# Kramers classes of two-electron integrals, inferred from the levels of a model HI molecule

Time reversal sorts the two-electron integrals of a relativistic Hamiltonian into four classes. We derive the classes and their operators, then infer four integrals from the levels of a model HI molecule on a surface site.

## Kramers pairs

Take an orthonormal basis of four-component, positive-energy spinors, with no magnetic field. Time reversal is $K=UK_0$, where $K_0$ is complex conjugation and $U=-i\,\mathrm{diag}(\sigma_y,\sigma_y)$ contains the Pauli matrix $\sigma_y$. Since $U$ is real and orthogonal with $U^2=-1$, the basis can be arranged in Kramers pairs:

$$\psi_{\bar p}=K\psi_p,\qquad K\psi_{\bar p}=-\psi_p .$$

Lower-case indices label pairs. Capitals run over both barred and unbarred spinors. With the overlap densities $\rho_{PQ}=\psi_P^\dagger\psi_Q$ and $g=e^2/(4\pi\varepsilon_0r_{12})$, the Coulomb integrals are

$$(PQ|RS)=\iint\rho_{PQ}(\mathbf r_1)\,g\,\rho_{RS}(\mathbf r_2)\,d^3r_1\,d^3r_2 .$$

This definition gives $(PQ|RS)=(RS|PQ)$ and $(PQ|RS)^*=(QP|SR)$.

## Moving the bars

At each point in space, two spinors obey $(K\psi)^\dagger(K\chi)=\chi^\dagger\psi$. Set $\psi=\psi_p$ and take first $\chi=\psi_q$, then $\chi=\psi_{\bar q}$. The results are $\rho_{\bar p\bar q}=\rho_{qp}$ and $\rho_{\bar pq}=-\rho_{\bar qp}$, so

$$(\bar p\bar q|RS)=(qp|RS),\qquad(\bar pq|RS)=-(\bar qp|RS).$$

In particular, $\rho_{\bar pp}=0$.

The magnetic Gaunt integrals $(PQ|RS)_G$ replace the product of densities by $-\mathbf j_{PQ}\cdot\mathbf j_{RS}$. Here $\mathbf j_{PQ}=\psi_P^\dagger\boldsymbol\alpha\psi_Q$ is a current density built from the Dirac matrices. Because $U^{\mathsf T}\boldsymbol\alpha U=-\boldsymbol\alpha^*$, both signs reverse:

$$(\bar p\bar q|RS)_G=-(qp|RS)_G,\qquad(\bar pq|RS)_G=+(\bar qp|RS)_G .$$

## Four classes

Four indices allow 16 bar patterns. A density with two bars reduces to one with none, and $\rho_{p\bar q}=\rho_{\bar qp}^*$. Together with the exchange of the two electrons, these rules leave four classes.

Let $P^\dagger$ create and $P$ annihilate an electron. Define $M_K$ as half the number of unbarred electrons minus half the number of barred ones. The integral $(PQ|RS)$ multiplies $P^\dagger R^\dagger SQ$, so counting bars gives the change $\Delta M_K$.

| Representative | Patterns in the class | Count | $\lvert\Delta M_K\rvert$ |
|---|---|---|---|
| $(pq\vert rs)$ | zero or two bars in each density | 4 | 0 |
| $(\bar pq\vert rs)$ | one or three bars in all | 8 | 1 |
| $(\bar pq\vert\bar rs)$ | itself and $(p\bar q\vert r\bar s)$ | 2 | 2 |
| $(\bar pq\vert r\bar s)$ | itself and $(p\bar q\vert\bar rs)$ | 2 | 0 |

## Replacement operators

Collect the operators that share a density:

$$X_{pq}=p^\dagger q+\bar q^\dagger\bar p,\qquad X_{\bar pq}=\bar p^\dagger q-\bar q^\dagger p,\qquad X_{p\bar q}=p^\dagger\bar q-q^\dagger\bar p .$$

The density operator becomes

$$\hat\rho=\sum_{PQ}\rho_{PQ}P^\dagger Q=\sum_{pq}\left[\rho_{pq}X_{pq}+\tfrac12\rho_{\bar pq}X_{\bar pq}+\tfrac12\rho_{p\bar q}X_{p\bar q}\right].$$

The halves compensate for counting each term twice. For the Gaunt current, the second term of each $X$ changes sign.

The Coulomb Hamiltonian is $H=\hat h+V$. The one-electron operator is Hermitian and commutes with $K$, so $\hat h$ has the form of $\hat\rho$ with $h_{PQ}$ in place of $\rho_{PQ}$. Let colons denote normal order, $:\!P^\dagger Q\,R^\dagger S\!:\;=P^\dagger R^\dagger SQ$. Expanding $V=\tfrac12\iint g:\!\hat\rho(\mathbf r_1)\hat\rho(\mathbf r_2)\!:d^3r_1\,d^3r_2$ gives

$$\begin{aligned}V={}&\sum_{pqrs}\left[\tfrac12(pq|rs):\!X_{pq}X_{rs}\!:+\tfrac14(\bar pq|r\bar s):\!X_{\bar pq}X_{r\bar s}\!:\right]\\&+\sum_{pqrs}\left[\tfrac12(\bar pq|rs):\!X_{\bar pq}X_{rs}\!:+\tfrac18(\bar pq|\bar rs):\!X_{\bar pq}X_{\bar rs}\!:+\text{h.c.}\right],\end{aligned}$$

where h.c. is the Hermitian conjugate of both terms in its bracket.

Without spin–orbit coupling, take each pair to be one real orbital with spin up and spin down. Then $\rho_{\bar pq}$ and $h_{\bar pq}$ vanish, while $\rho_{pq}$ and $h_{pq}$ are symmetric. Hence $H$ contains $X$ through the sum

$$X_{pq}+X_{qp}=E_{pq}+E_{qp},\qquad E_{pq}=p^\dagger q+\bar p^\dagger\bar q .$$

The spin-summed operator $E_{pq}$ can then replace $X_{pq}$ throughout $H$, although the two differ for $p\ne q$.

## The model: HI on a $C_{2v}$ site

Let one molecule of the process gas HI stand along $z$ on a surface site of $C_{2v}$ symmetry. The double group, which includes the sign change of a spinor under a full turn, is generated by the twofold rotation $C_2$ and the reflection $\Pi$ in the $xz$ plane. Choose pairs that transform as

$$C_2\psi_p=-i\psi_p,\quad C_2\psi_{\bar p}=i\psi_{\bar p},\quad\Pi\psi_p=\psi_{\bar p},\quad\Pi\psi_{\bar p}=-\psi_p .$$

An integral with an odd number of bars changes sign under $C_2$, so the class with $|\Delta M_K|=1$ vanishes. The antiunitary operator $\Pi^{-1}K$ leaves every basis spinor and $g$ unchanged, so the remaining integrals are real.

The model has two open pairs, 1 and 2, with one electron in each, and uses the Coulomb interaction. All other electrons form a frozen core of closed pairs, whose field is included in $h$. We diagonalise $H$ among the four determinants $|12\rangle$, $|\bar1\bar2\rangle$, $|1\bar2\rangle$ and $|\bar12\rangle$, where $|PQ\rangle=P^\dagger Q^\dagger|\text{core}\rangle$. The unknowns cover all three surviving classes:

$$a=(12|21),\quad b=(12|12),\quad c=(\bar12|2\bar1),\quad d=(\bar12|\bar12).$$

Define the reference energy $W_0=W_{\text{core}}+h_{11}+h_{22}+(11|22)$. The Slater–Condon rule $\langle PQ|V|RS\rangle=(PR|QS)-(PS|QR)$ gives the diagonal element $W_0-a$ for the first two determinants and $W_0-c$ for the last two. Since $\rho_{\bar pp}=0$, the couplings are

$$\langle\bar1\bar2|H|12\rangle=-(\bar12|\bar21)=d,\qquad\langle\bar12|H|1\bar2\rangle=-(\bar1\bar2|21)=-b .$$

The eigenstates are therefore the sums and differences listed in the next table. The labels A and B mean even and odd under $C_2$, and the subscripts 1 and 2 mean even and odd under $\Pi$.

## The data

The following values are made for this exercise. They are rounded as the output of a calculation would be and share a common energy zero.

| Quantity | State, times $\sqrt2$ | Model energy | Datum (meV) |
|---|---|---|---|
| $W_0$ | (reference) | $W_0$ | 4520 |
| $W_{A_1}$ | $\lvert1\bar2\rangle-\lvert\bar12\rangle$ | $W_0-c+b$ | 4208 |
| $W_{A_2}$ | $\lvert1\bar2\rangle+\lvert\bar12\rangle$ | $W_0-c-b$ | 4196 |
| $W_{B_1}$ | $\lvert12\rangle+\lvert\bar1\bar2\rangle$ | $W_0-a+d$ | 4517 |
| $W_{B_2}$ | $\lvert12\rangle-\lvert\bar1\bar2\rangle$ | $W_0-a-d$ | 4465 |

Take the five errors as independent, with zero mean. The standard uncertainty, rounding included, is $u$ = 2 meV for each level and $u_0$ = 5 meV for the reference.

## Inversion and error propagation

Adding one constant to $W_0$, $a$ and $c$ leaves all four levels unchanged, so the reference datum is needed to fix $a$ and $c$. Sums and differences of the levels give

$$a=W_0-\tfrac12(W_{B_1}+W_{B_2}),\qquad d=\tfrac12(W_{B_1}-W_{B_2}),$$

$$c=W_0-\tfrac12(W_{A_1}+W_{A_2}),\qquad b=\tfrac12(W_{A_1}-W_{A_2}).$$

Each result is a linear combination $\theta_k=\sum_iL_{ki}W_i$ of the data, so its error is $\delta\theta_k=\sum_iL_{ki}\,\delta W_i$. When the product of two such errors is averaged, the cross terms between independent data drop out:

$$\operatorname{cov}(\theta_k,\theta_l)=\sum_iL_{ki}L_{li}\,u_i^2 ,$$

where $u_i$ is the uncertainty of datum $i$. Inserting the coefficients gives

$$u_a^2=u_c^2=u_0^2+\tfrac12u^2,\qquad u_b^2=u_d^2=\tfrac12u^2,\qquad\operatorname{cov}(a,c)=u_0^2 .$$

The other covariances among the four integrals vanish, because they either involve no common data or pair a sum with a difference of equally uncertain levels.

| Integral | Class | Inferred value (meV) |
|---|---|---|
| $a$ | $(pq\vert rs)$ | 29.0 ± 5.2 |
| $b$ | $(pq\vert rs)$ | 6.0 ± 1.4 |
| $c$ | $(\bar pq\vert r\bar s)$ | 318.0 ± 5.2 |
| $d$ | $(\bar pq\vert\bar rs)$ | 26.0 ± 1.4 |

The shared reference gives $a$ and $c$ a correlation coefficient of $u_0^2/u_a^2$ = 0.93. It cancels from their difference, whose variance is $u_a^2+u_c^2-2u_0^2=u^2$. Thus $c-a$ = 289.0 ± 2.0 meV has a smaller uncertainty than either integral.

Only the curve for $a$ and $c$ rises when the standard uncertainties are plotted against $u_0$ at fixed $u$ = 2 meV, while $c-a$ stays at $u$, and $b$ and $d$ stay at $u/\sqrt2$. The rising curve crosses the line for $c-a$ at $u_0=u/\sqrt2$ = 1.4 meV. Beyond this point, which includes the present $u_0$ = 5 meV, the difference is better determined than $a$ or $c$ alone.

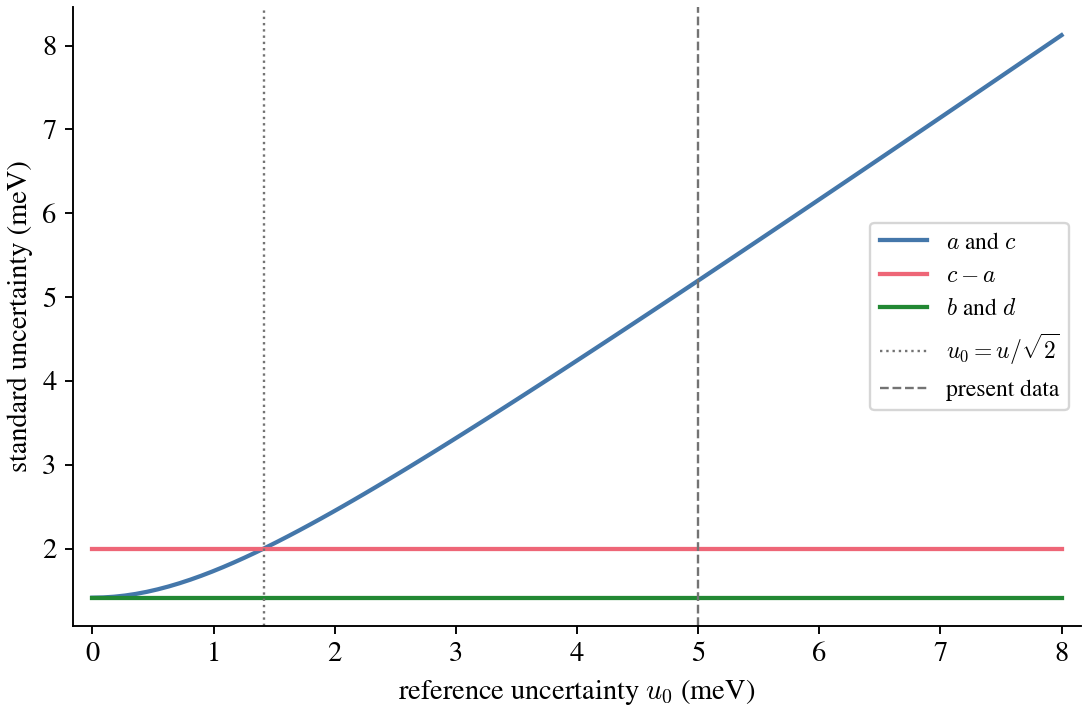

## What the inferred integrals imply

**The data are compatible with a Coulomb repulsion.** Split $\rho_{12}=f_1+if_2$ into real and imaginary parts. Then $a=(f_1|f_1)+(f_2|f_2)$ and $b=(f_1|f_1)-(f_2|f_2)$. The electrostatic self-energy of a real density is non-negative, so $a\ge|b|$. The same argument for $\rho_{\bar12}$ gives $c\ge|d|$.

The inferred margins are $a-|b|$ = 23.0 meV and $c-|d|$ = 292.0 meV. Each has the uncertainty $\sqrt{u_0^2+u^2}$ = 5.4 meV, and both are positive by more than four times that amount.

**The data exclude that both open pairs are axially symmetric.** Suppose that $\psi_1$ and $\psi_2$ both had definite angular momenta $m_1\hbar$ and $m_2\hbar$ about the bond. The $C_2$ eigenvalue $e^{-i\pi m}=-i$ requires each $m$ to be $\tfrac12$ plus an even integer, so $m_1+m_2$ is odd and cannot be zero.

The density $\rho_{\bar12}$ then varies with azimuth as $e^{i(m_1+m_2)\varphi}$. Shifting both azimuths by any angle $\gamma$ multiplies the integrand of $d$ by $e^{2i(m_1+m_2)\gamma}$ but leaves the integral unchanged, which forces $d=0$.

The inferred $d$ lies 18 standard uncertainties from zero. In this model, the splitting $W_{B_1}-W_{B_2}=2d$ = 52.0 ± 2.8 meV therefore shows that at least one of the open pairs lacks axial symmetry, and it measures an integral of the class with $|\Delta M_K|=2$.